# Ballistic contact resistance and the figure of merit $\rho_0\lambda$

**Student:** A point contact at low temperature lets electrons cross without scattering. The product $\rho_0\lambda$ describes a bulk metal in which they do scatter. Why should one fix the other?

**Lecturer:** Because $\rho_0\lambda$ contains no scattering strength. Doubling the mean free path $\lambda$ halves the bulk resistivity $\rho_0$, and the product keeps its value. What remains is a property of the Fermi surface, and the contact measures a property of the same surface. The claim is

$$\overline{g}=\frac{3}{4\rho_0\lambda}.$$

Here $g(\mathbf u)$ is the conductance per open area of a contact whose normal is the unit vector $\mathbf u$, and the bar is the mean over all directions of $\mathbf u$ relative to the crystal. For a spherical Fermi surface $g$ is the same in every direction, so the specific contact resistance, resistance times area, is

$$r=\frac1g=\frac{4\rho_0\lambda}{3}.$$

**Student:** Which conventions stand behind those symbols?

**Lecturer:** The elementary charge $e$ is positive and an electron carries $-e$. Bands are spin degenerate. The Fermi surface comprises all sheets in one primitive cell of reciprocal space, with total area $S$. On it the velocity is $\mathbf v=\nabla_k\varepsilon/\hbar$ and the unit normal is $\mathbf n=\mathbf v/|\mathbf v|$. I write $\langle\cdot\rangle_S$ for a mean over the surface with equal weight per area.

The mean free path $\lambda$ has one value on the whole surface. For a conductivity tensor $\sigma$ I define

$$\frac1{\rho_0}=\frac{\operatorname{Tr}\sigma}{3}.$$

In a cubic crystal $\sigma$ is isotropic and $\rho_0$ is the ordinary resistivity. In a less symmetric crystal $1/\rho_0$ is the mean of the three principal conductivities.

**Student:** And the contact?

**Lecturer:** It is a hole of area $A$ in a thin insulating wall, with the same metal in the same orientation on both sides. The hole is much smaller than $\lambda$ across, and wide enough that diffraction at its rim may be left out.

## First derivation: transport equation and mode counting

**Student:** Start with the bulk. Where does the area $S$ enter?

**Lecturer:** Apply a uniform field $\mathbf E$. With a relaxation time $\tau(\mathbf k)$, the steady Boltzmann equation to first order in the field is

$$-\frac{e}{\hbar}\mathbf E\cdot\nabla_k f_0=-\frac{\delta f}{\tau}.$$

Since $\nabla_k f_0=\hbar\mathbf v\,\partial f_0/\partial\varepsilon$,

$$\delta f=e\tau\,(\mathbf E\cdot\mathbf v)\,\frac{\partial f_0}{\partial\varepsilon}.$$

The current density sums $-e\mathbf v\,\delta f$ over both spins:

$$\mathbf j=\frac{e^2}{4\pi^3}\int d^3k\;\tau\,\mathbf v(\mathbf v\cdot\mathbf E)\left(-\frac{\partial f_0}{\partial\varepsilon}\right).$$

Now split the volume element into surface and energy, $d^3k=dS\,d\varepsilon/(\hbar|\mathbf v|)$. In the low-temperature limit $-\partial f_0/\partial\varepsilon$ becomes a delta function at the Fermi energy. Therefore

$$\sigma_{ij}=\frac{e^2}{4\pi^3\hbar}\int dS\,\frac{\tau v_iv_j}{|\mathbf v|}.$$

**Student:** That still contains the speed.

**Lecturer:** Insert $\tau=\lambda/|\mathbf v|$, which is what a constant mean free path means. The speed cancels:

$$\sigma_{ij}=\frac{e^2\lambda}{4\pi^3\hbar}\int dS\;n_in_j.$$

Because $\mathbf n$ is a unit vector, the trace of the integral is $S$. The definition of $\rho_0$ then gives

$$\frac{1}{\rho_0\lambda}=\frac{e^2S}{12\pi^3\hbar}.$$

**Student:** So the figure of merit measures Fermi-surface area. The contact sees a direction, though. How can area alone determine its conductance?

**Lecturer:** For one direction it sees a projected area. First let $\mathbf u$ be normal to a lattice plane. The wavevector component parallel to that plane labels the modes, and over a cross section $A$ there are $A/(4\pi^2)$ labels per unit area of the projected reciprocal space, for each spin. At a fixed label, every crossing of the Fermi surface with $\mathbf v\cdot\mathbf u>0$ is one forward mode. A surface element $dS$ projects to the area $\mathbf n\cdot\mathbf u\,dS$, so the number of forward modes per spin is

$$M=\frac{A}{4\pi^2}\int_{\mathbf n\cdot\mathbf u>0}dS\;\mathbf n\cdot\mathbf u.$$

**Student:** Fast modes should carry more current than slow ones.

**Lecturer:** In one mode the states per length are $dk/(2\pi)$ and the velocity is $(1/\hbar)\,d\varepsilon/dk$. Their product is $d\varepsilon/h$, without the velocity. A voltage $V$ opens an energy window $eV$, so one mode carries the current $e^2V/h$ per spin. With two spins and full transmission the conductance is $2e^2M/h$, hence

$$g(\mathbf u)=\frac{e^2}{4\pi^3\hbar}\int_{\mathbf n\cdot\mathbf u>0}dS\;\mathbf n\cdot\mathbf u.$$

Normals to lattice planes are dense among all directions, and the right side varies continuously with $\mathbf u$. Continuity of the conductance extends the formula to every $\mathbf u$.

**Student:** The forward part might be a different fraction of the surface for different shapes.

**Lecturer:** Its projected area still equals that of the backward part. The zero-temperature occupation is periodic in reciprocal space, so the integral of its gradient over a primitive cell vanishes. That gradient is concentrated on the Fermi surface and points along $-\mathbf n$. Hence

$$\int dS\;\mathbf n=0,$$

for closed sheets and for sheets that run through the cell boundary. The forward and backward projections cancel with their signs, so each is half of the unsigned total:

$$g(\mathbf u)=\frac{e^2}{8\pi^3\hbar}\int dS\;|\mathbf n\cdot\mathbf u|.$$

**Student:** Now the average. Do you need the surface to be convex?

**Lecturer:** No. Hold one surface element fixed and turn $\mathbf u$ over the sphere. The cosine $c=\mathbf n\cdot\mathbf u$ is uniformly distributed between $-1$ and $1$, so

$$\overline{|\mathbf n\cdot\mathbf u|}=\frac12\int_{-1}^{1}|c|\,dc=\frac12.$$

This value is the same for every element. Interchanging the surface integral and the direction mean gives

$$\overline g=\frac{e^2S}{16\pi^3\hbar}.$$

Multiplication by the bulk product finishes the first derivation:

$$\overline g\,\rho_0\lambda=\frac{e^2S}{16\pi^3\hbar}\cdot\frac{12\pi^3\hbar}{e^2S}=\frac34.$$

## Second derivation: random flights and effusion

**Student:** Could the factor be an artefact of combining a Boltzmann formula with a mode formula?

**Lecturer:** Let us use neither. Follow one electron through the bulk as a random flight, and treat the contact as a leak from a gas. Let $N$ be the density of states at the Fermi energy per volume, for both spins.

**Student:** What is a typical speed if the surface has fast and slow parts?

**Lecturer:** The states in a thin energy shell are distributed as $dS/|\mathbf v|$. Their mean speed is therefore

$$w=\frac{\int dS}{\int dS/|\mathbf v|}=\frac{1}{\langle1/|\mathbf v|\rangle_S}.$$

**Student:** And what happens at a collision?

**Lecturer:** I assume elastic collisions that erase the memory of the previous state. Flight lengths $s$ have the probability density $e^{-s/\lambda}/\lambda$, whatever the state. An electron with speed $|\mathbf v|$ thus collides at the rate $|\mathbf v|/\lambda$.

The distribution after a collision is then fixed. Equilibrium fills all states of the shell equally, so the number of electrons on a patch is proportional to $dS/|\mathbf v|$. They leave it at a rate proportional to

$$\frac{dS}{|\mathbf v|}\cdot\frac{|\mathbf v|}{\lambda}=\frac{dS}{\lambda}.$$

Arrivals must balance departures. Each collision therefore selects a new point on the Fermi surface with equal probability per area.

**Student:** Then slow states are selected as often as fast ones of equal area, but they last longer.

**Lecturer:** Yes, and that restores the weight $dS/|\mathbf v|$ in time. Now take one flight. Its displacement along $\mathbf u$ is $s\,\mathbf n\cdot\mathbf u$. The mean is zero because $\langle\mathbf n\rangle_S=0$, by the periodicity argument given earlier. The exponential law gives $\langle s^2\rangle=2\lambda^2$, so the mean square displacement per flight is

$$2\lambda^2\langle(\mathbf n\cdot\mathbf u)^2\rangle_S.$$

The mean duration is $\lambda\langle1/|\mathbf v|\rangle_S=\lambda/w$.

**Student:** May you divide those two means? Duration and direction can be correlated through the speed.

**Lecturer:** They may be correlated within a flight, while different flights are independent. Start after a collision and stop at the first collision after time $t$. Whether to stop depends on the flights already made, so Wald's identities apply. The mean total duration is the mean number of flights times $\lambda/w$. Since the mean displacement per flight is zero, the mean square displacement is the same mean number times the mean square per flight.

The speed is taken to have a positive lower bound on the surface. The piece of the last flight beyond $t$ then has a bounded mean duration, and it changes the root-mean-square displacement by a bounded amount. Both effects vanish after division by $t$ as $t\to\infty$. The mean square displacement grows as $2D(\mathbf u)t$, with

$$D(\mathbf u)=\frac{2\lambda^2\langle(\mathbf n\cdot\mathbf u)^2\rangle_S}{2\lambda/w}=\lambda w\,\langle(\mathbf n\cdot\mathbf u)^2\rangle_S.$$

**Student:** That is diffusion without a field. How does it become a conductivity?

**Lecturer:** Near equilibrium the particle current is driven by the gradient of the electrochemical potential $\mu-e\phi$, where $\phi$ is the electrostatic potential. At low temperature a shift $\delta\mu$ changes the electron density by $N\delta\mu$. Along $\mathbf u$, a density gradient alone therefore drives the particle current $-D(\mathbf u)N\,\partial_u\mu$. The same coefficient must multiply $-\partial_u(\mu-e\phi)$.

With uniform $\mu$ and field $E=-\partial_u\phi$, the particle current is $-D(\mathbf u)N\,eE$. Multiplication by the charge $-e$ gives

$$\mathbf u\cdot\sigma\mathbf u=e^2N\,D(\mathbf u).$$

The direction mean of the left side is $\operatorname{Tr}\sigma/3=1/\rho_0$. On the right, the mean of $c^2$ for uniform $c$ is $1/3$. Thus

$$\frac1{\rho_0\lambda}=\frac{e^2Nw}{3}.$$

**Student:** Now the leak.

**Lecturer:** Raise the electrochemical potential on the left by $eV$. In this window the left side supplies $N\,eV$ electrons per volume, spread evenly over the states, while the right side supplies none. Because the hole is small compared with $\lambda$, electrons reach it with the distribution of the reservoir they came from. The mean forward velocity, with backward movers counted as zero, is

$$\frac{\int_{\mathbf n\cdot\mathbf u>0}(dS/|\mathbf v|)\,|\mathbf v|\,\mathbf n\cdot\mathbf u}{\int dS/|\mathbf v|}
=w\,\langle\max(\mathbf n\cdot\mathbf u,0)\rangle_S.$$

For a fixed $\mathbf n$, the mean over $\mathbf u$ is

$$\frac12\int_0^1c\,dc=\frac14.$$

The averaged particle flux is therefore $N\,eV\,w/4$. Multiplying by $e$ and dividing by $V$ gives

$$\overline g=\frac{e^2Nw}{4}.$$

**Student:** So $N$ and $w$ cancel together.

**Lecturer:** They do:

$$\overline g\,\rho_0\lambda=\frac{e^2Nw}{4}\cdot\frac{3}{e^2Nw}=\frac34.$$

The 4 comes from one-way flux through a surface, and the 3 comes from diffusion in three dimensions.

## A contact with numbers, and a surface that is not round

**Student:** Show me a contact.

**Lecturer:** Take a model wiring metal with a spherical Fermi surface of assumed radius $k_F$ = 15 nm⁻¹. With $S=4\pi k_F^2$ the bulk formula becomes

$$\rho_0\lambda=\frac{3\pi^2\hbar}{e^2k_F^2},$$

which is 541 Ω nm². The specific contact resistance is $4/3$ of this, 721 Ω nm². A circular hole of radius $a$ = 10 nm then has the resistance

$$R=\frac{4\rho_0\lambda}{3\pi a^2},$$

or 2.29 Ω.

**Student:** You did not need the mean free path.

**Lecturer:** Its value enters through the condition $a\ll\lambda$. For an assumed low-temperature mean free path of 1000 nm, the ratio $a/\lambda$ is 0.0100. The model's bulk resistivity is then 0.541 Ω nm. A cleaner metal with twice this $\lambda$ has half this $\rho_0$ and the same $R$.

**Student:** Suppose the surface is not a sphere. May I still use $4\rho_0\lambda/3$ for my one contact?

**Lecturer:** Test it on a model surface shaped like a cube, with edges rounded over a vanishing area. Each of its six faces has area $S/6$, and the normals lie along the cube axes. Then $\langle|\mathbf n\cdot\mathbf u|\rangle_S=(|u_x|+|u_y|+|u_z|)/3$, and the first derivation gives

$$g(\mathbf u)=\frac{|u_x|+|u_y|+|u_z|}{2\rho_0\lambda}.$$

Along a cube axis $g=1/(2\rho_0\lambda)$, so $r=2\rho_0\lambda$. This is $3/2$ times the spherical value at equal $\rho_0\lambda$. Along a body diagonal $g=\sqrt3/(2\rho_0\lambda)$. The direction mean of $g$ is $3/(4\rho_0\lambda)$, as required, but the single contact depends on its orientation.

This dependence of the single contact on its orientation is plotted here as $g\rho_0\lambda$ for the cube-shaped surface, with $\mathbf u$ tilted away from one cube axis, either towards a second axis or towards the face diagonal between the other two. On the second path $g$ rises above the direction mean and peaks at the body diagonal, 54.7° from the axis. On the first path it stays below the mean at every angle.

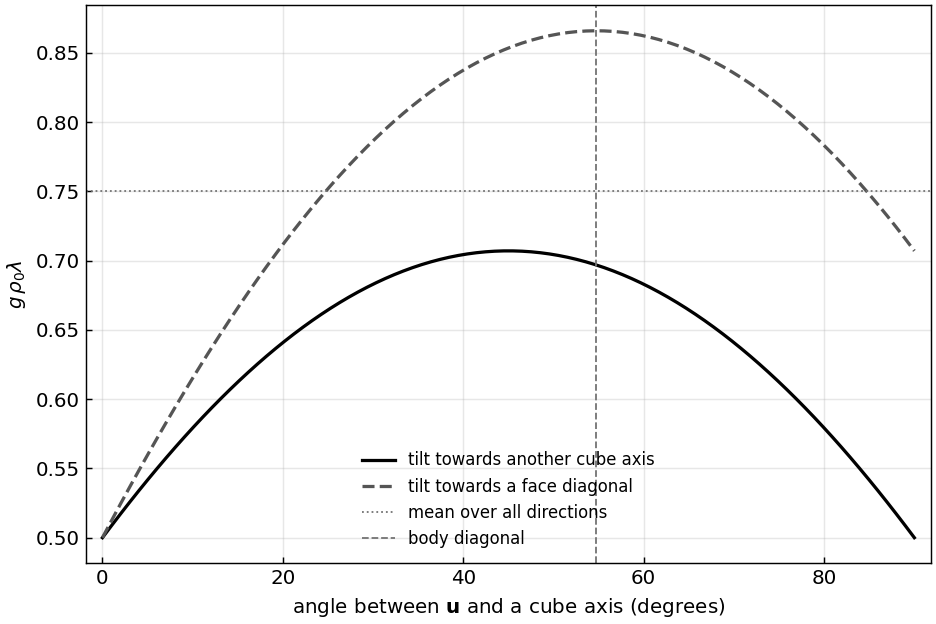

**Student:** Then I average the resistances of many contacts.

**Lecturer:** Average the conductances. The reciprocal is a convex function, so Jensen's inequality gives

$$\overline{r}=\overline{1/g}\;\ge\;\frac1{\overline g}=\frac{4\rho_0\lambda}{3}.$$

For the cube-shaped surface $\overline r$ is 1.348 $\rho_0\lambda$, compared with 1.333 $\rho_0\lambda$ from the mean conductance. Contacts of equal area wired in parallel add their conductances. If their orientations cover the sphere uniformly, their total conductance per total area is $\overline g$.

## What each route assumes

**Student:** Which premises do the two routes share?

**Lecturer:** There are five:

- Electrons are independent, with spin-degenerate bands and a Fermi surface that does not change across the thermal and voltage windows.
- The mean free path is constant over the surface.
- The hole is small compared with $\lambda$, and diffraction at its rim is left out.
- The metal and its orientation are the same on both sides.
- All contact directions carry equal weight in the mean. A sphere makes this averaging unnecessary.

**Student:** What belongs to the first route alone?

**Lecturer:** In the bulk it assumes a relaxation-time form of the Boltzmann equation and a response linear in the field. At the contact it assumes that modes can be counted per area and that each is fully transmitted. It needs neither a law for the flight lengths nor a rule for the state after a collision.

**Student:** And to the second?

**Lecturer:** It assumes exponential flight lengths, elastic collisions without memory, and a positive lower bound on the speed. To turn diffusion into conduction it assumes that gradients of $\mu$ and of $-e\phi$ drive the same current near equilibrium. At the contact it assumes classical straight paths. It needs no mode count and no conductance quantum.

**Student:** What if the relaxation time is constant instead of the mean free path?

**Lecturer:** Return to the conductivity integral before the speed cancelled. With constant $\tau$ its trace gives

$$\frac1{\rho_0}=\frac{e^2S}{12\pi^3\hbar}\,\tau\langle|\mathbf v|\rangle_S.$$

If you define $\lambda=\tau\langle|\mathbf v|\rangle_S$, the factor $3/4$ returns. If you use the mean speed over states, $\lambda=\tau w$, you obtain

$$\overline g\,\rho_0\lambda=\frac{3}{4}\,\frac{1}{\langle|\mathbf v|\rangle_S\,\langle1/|\mathbf v|\rangle_S}\le\frac34,$$

by the Cauchy–Schwarz inequality. Equality holds when the speed is constant over the surface. The definition of $\lambda$ is thus part of the result: with one mean free path on the whole surface, $\overline g=3/(4\rho_0\lambda)$, and for a sphere $r=4\rho_0\lambda/3$.